# Valence slope of adsorption-energy scaling: SH against S

## Result

Central atom $A$ binds at most $x_{\max}$ hydrogen atoms. The fragment $AH_x$ has $n=x_{\max}-x$ unsaturated valences. Across metals, at fixed site type,

$$E(AH_x)=g\,E(A)+\xi,\qquad g=\frac{x_{\max}-x}{x_{\max}},$$

with $\xi$ independent of the metal. For sulfur $x_{\max}=2$, so SH against S has $g=1/2$.

## Conventions and shared premises

**Adsorption energy.** $E(AH_x)$ is the energy of

$$\text{surface}+AH_{x_{\max}}(g)\to AH_x^*+\tfrac{n}{2}\,H_2(g).$$

Negative $E$ means that the step releases energy.

**Splitting.** For metal $M$,

$$E(AH_x;M)=E_0(AH_x)+E_d(AH_x;M).$$

- $E_0$ holds the gas references and the coupling to the metal $sp$ states. Premise: it is the same for all metals at the given site type.
- $E_d$ is the energy gained by switching on the coupling to the $d$ states.

**Electrons.** Independent, two per orbital, temperature zero, orthonormal basis. One-electron energies are measured from the Fermi level, which is held fixed. $E_d$ is the change in $2\sum_j\min(\varepsilon_j,0)$.

**Orbitals.** After the $sp$ coupling, the active orbitals $i$ of the adsorbate share one energy $\varepsilon_a$, the same for $A$ and $AH_x$. The $d$ states $k$ have energies $\varepsilon_k$. The matrix elements $V_{ik}$ connect adsorbate with $d$ states and nothing else. Orbitals used up in $A$–H bonds have no $d$ coupling.

**Valence premise.** Coupling strength means the total *squared* matrix element:

$$C(AH_x;M)\equiv\sum_{ik}|V_{ik}|^2=n\,v_M^2 .$$

The squared coupling per valence, $v_M^2$, depends on metal and site type, not on $x$.

**Spectral shape.** $\rho_M(\varepsilon)$ is the distribution of squared coupling over the $d$ band, normalised to 1 and common to $A$ and $AH_x$.

**Elimination step.** Suppose a derivation yields

$$E_d(AH_x;M)=-n\,w_M,\qquad w_M \text{ independent of } x. \tag{1}$$

Then $E(A)=E_0(A)-x_{\max}w_M$, so $w_M=[E_0(A)-E(A)]/x_{\max}$. Insert this in $E(AH_x)=E_0(AH_x)-n\,w_M$:

$$E(AH_x)=\frac{n}{x_{\max}}E(A)+\underbrace{E_0(AH_x)-\frac{n}{x_{\max}}E_0(A)}_{\xi}.$$

This is the result. Each route below has to prove (1).

## Route 1: second-order perturbation theory

Extra premises: $\varepsilon_a<0$, so the active orbitals are filled before the $d$ coupling acts; and the coupling is weak enough to stop at second order.

**Step 1. Sum the shifts.** Keep the $d$ states discrete, none at the Fermi level, and take $V$ so small that no level crosses it. The first-order shifts vanish, because $V$ has no diagonal elements. The second-order energy is

$$E_d=2\sum_{p\,\text{filled}}\ \sum_{q\neq p}\frac{|V_{pq}|^2}{\varepsilon_p-\varepsilon_q}.$$

**Step 2. Cancel filled pairs.** If $p$ and $q$ are both filled, the pair enters twice with opposite denominators and drops out. For coincident filled levels the same follows from the trace of the filled block, which mixing leaves unchanged. What remains couples a filled adsorbate orbital to an empty $d$ state:

$$E_d=-2\sum_i\sum_{\varepsilon_k>0}\frac{|V_{ik}|^2}{\varepsilon_k-\varepsilon_a}.$$

**Step 3. Pass to the band.** The sum over $i$ contains squared moduli alone, so the way the coupling is shared among the orbitals drops out. With $\sum_{ik}|V_{ik}|^2\,\delta(\varepsilon-\varepsilon_k)=C\rho_M(\varepsilon)$,

$$E_d=-2C\int_0^\infty\frac{\rho_M(\varepsilon)}{\varepsilon-\varepsilon_a}\,d\varepsilon .$$

**Step 4. Insert the valence premise.** $C=n\,v_M^2$ gives (1) with

$$w_M^{(1)}=2v_M^2\int_0^\infty\frac{\rho_M(\varepsilon)}{\varepsilon-\varepsilon_a}\,d\varepsilon .$$

Hence $g=n/x_{\max}$. $\blacksquare$

**The square matters.** If the matrix element itself were proportional to $n$, then $C\propto n^2$, and the same steps would give the slope $g^2$: one quarter for SH against S.

## Route 2: determinant of independent bonding channels

No expansion in $V$, and no condition on the sign of $\varepsilon_a$. Extra premise: the fragment has exactly $n$ active orbitals, one per unsaturated valence, and they are equivalent, independent channels:

$$\Delta_{ij}(z)\equiv\sum_k\frac{V_{ik}V_{jk}^*}{z-\varepsilon_k}=\delta_{ij}\,v_M^2\,G_M(z),\qquad G_M(z)=\int\frac{\rho_M(\varepsilon)}{z-\varepsilon}\,d\varepsilon .$$

At large $z$ the trace of this relation gives $\sum_{ik}|V_{ik}|^2=n\,v_M^2$, which is the valence premise.

**Step 1. Energy from absolute values.** Let $E_j$ and $E_j^0$ be the levels with and without $V$. Use $\min(E,0)=(E-|E|)/2$. Since $V$ has no diagonal elements, $\sum_jE_j=\sum_jE_j^0$. Therefore

$$E_d=-\sum_j\left(|E_j|-|E_j^0|\right).$$

**Step 2. Integral for an absolute value.**

$$\int_0^\infty\ln\frac{y^2+E^2}{y^2+E_0^2}\,dy=\pi\,(|E|-|E_0|).$$

Proof: both sides vanish at $|E|=|E_0|$. For $E>0$ the derivative of the left side with respect to $E$ is $\int_0^\infty 2E/(y^2+E^2)\,dy=\pi$, equal to that of the right side. Both sides are even in $E$.

**Step 3. Form a determinant.** Sum over levels. With $H_0$ the Hamiltonian without $V$,

$$E_d=-\frac{2}{\pi}\int_0^\infty\ln|D(iy)|\,dy,\qquad D(z)=\frac{\det(z-H)}{\det(z-H_0)} .$$

**Step 4. Eliminate the $d$ block.** The Schur complement gives

$$\det(z-H)=\det(z-H_d)\,\det\!\left[(z-\varepsilon_a)\mathbb 1_n-\Delta(z)\right].$$

Without coupling, $\det(z-H_0)=\det(z-H_d)\,(z-\varepsilon_a)^n$. As $\Delta$ is a multiple of the unit matrix,

$$D(z)=\left[1-\frac{v_M^2G_M(z)}{z-\varepsilon_a}\right]^n .$$

**Step 5. Take the logarithm.** The exponent comes down as a factor, which is (1) with

$$w_M^{(2)}=\frac{2}{\pi}\int_0^\infty\ln\left|1-\frac{v_M^2G_M(iy)}{iy-\varepsilon_a}\right|dy .$$

Hence $g=n/x_{\max}$, to all orders in $v_M$. $\blacksquare$

**Link to route 1.** Take $\varepsilon_a<0$ and expand the logarithm to first order in $v_M^2$. The integral needed is

$$\int_0^\infty\mathrm{Re}\,\frac{dy}{(iy-\varepsilon)(iy-\varepsilon_a)}=\begin{cases}0,&\varepsilon<0\\[2pt]-\pi/(\varepsilon-\varepsilon_a),&\varepsilon>0\end{cases}$$

Filled $d$ states drop out and $w_M^{(2)}\to w_M^{(1)}$.

## Worked model: S and SH on three contact metals

The metals M1 to M3 are models of late transition metals: $d$ bands more than half filled. All parameters are assumed.

- Rectangular $d$ band of width $W=$ 4 eV, upper edge $u$ above the Fermi level, lower edge $u-W$.
- Assumed upper edges $u=$ 0.4, 0.7 and 1.0 eV for M1, M2 and M3.
- Assumed couplings $v_M=$ 1.0, 1.2 and 1.4 eV for M1, M2 and M3.
- Adsorbate level $\varepsilon_a=$ −5 eV.
- $E_0(\mathrm{S})=$ −1.0 eV and $E_0(\mathrm{SH})=$ −0.8 eV.

With $\rho_M=1/W$ inside the band,

$$w_M^{(1)}=\frac{2v_M^2}{W}\ln\frac{u-\varepsilon_a}{-\varepsilon_a},\qquad G_M(iy)=\frac1W\left[\ln(iy-u+W)-\ln(iy-u)\right],$$

with principal logarithms and $y>0$. Energies in eV:

| Metal | $E$(S), route 1 | $E$(SH), route 1 | $E$(S), route 2 | $E$(SH), route 2 |
|---|---|---|---|---|
| M1 | -1.077 | -0.838 | -1.090 | -0.845 |
| M2 | -1.189 | -0.894 | -1.225 | -0.913 |
| M3 | -1.357 | -0.979 | -1.431 | -1.016 |

In each of the three models $w_M^{(2)}>w_M^{(1)}$, so the points of route 2 lie further down. Both sets lie on the same line, with slope $1/2$ and intercept $\xi=E_0(\mathrm{SH})-\tfrac12E_0(\mathrm{S})=$ -0.300 eV.

**Consequence for loss of hydrogen.** For $\mathrm{SH}^*\to\mathrm{S}^*+\tfrac12H_2(g)$ the reaction energy is

$$E(\mathrm{S})-E(\mathrm{SH})=\tfrac12E(\mathrm{S})-\xi .$$

A metal that binds S more strongly by $\delta$ binds SH more strongly by $\delta/2$, and lowers this reaction energy by $\delta/2$.

## What each route assumes

**Both routes:** independent electrons; orthonormal basis; metal-independent $E_0$; the same $\varepsilon_a$ and $\rho_M$ for $A$ and $AH_x$ on a given metal; total squared coupling proportional to $n$.

| | Route 1 | Route 2 |
|---|---|---|
| Coupling strength | second order in $V$ | any |
| Adsorbate level | filled, $\varepsilon_a<0$ | any $\varepsilon_a$ |
| Sharing of coupling among orbitals | arbitrary | equal, independent channels |
| Origin of the factor $n$ | $E_d$ linear in $C$ | $n$ equal factors in $D$ |

**A case that separates them.** Let one filled orbital carry the whole squared coupling $n\,v^2$ to one empty $d$ level, a gap $\delta_0=\varepsilon_k-\varepsilon_a$ above it. The lower root of the two-level problem, occupied twice, gives

$$E_d(n)=-\left(\sqrt{\delta_0^2+4nv^2}-\delta_0\right).$$

Compare metals that share $\delta_0$ and differ in $v^2$. The local slope of SH ($n=1$) against S ($n=2$) is

$$\frac{dE_d(1)/d(v^2)}{dE_d(2)/d(v^2)}=\frac12\sqrt{\frac{\delta_0^2+8v^2}{\delta_0^2+4v^2}} .$$

- For $v\ll\delta_0$ it tends to $1/2$: route 1 holds, although the channel premise of route 2 is broken.
- For $v\gg\delta_0$ it tends to $1/\sqrt2$: neither set of premises is met, and the valence slope is lost.
- At an assumed $\delta_0=$ 5 eV and $v=$ 1.5 eV it is 0.562.

The local slope leaves the valence value $1/2$ gradually and levels off at $1/\sqrt2$, with most of the rise in the decade below $v=\delta_0$. The curve is the two-level expression for SH ($n=1$) against S ($n=2$), which depends on $v/\delta_0$ alone. The vertical line marks the assumed example, $v/\delta_0=$ 0.3, where the slope is already visibly above $1/2$.

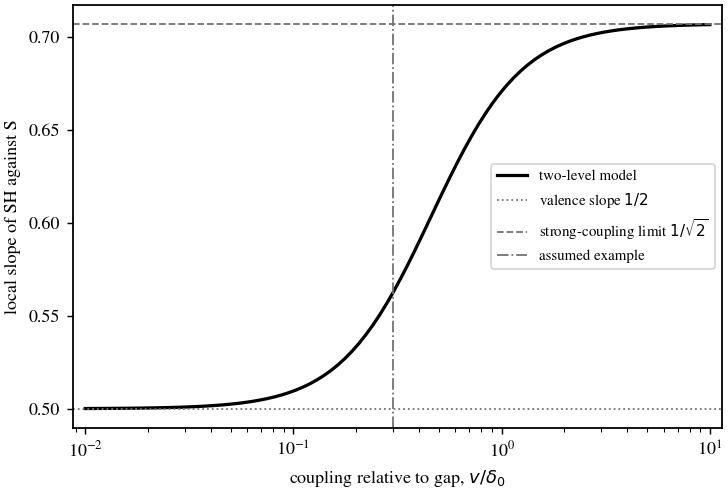

Proportionality of squared coupling to valence is thus not sufficient by itself. Together with the other shared premises, adding either weak coupling to a filled level or one equivalent, independent channel per unsaturated valence is enough.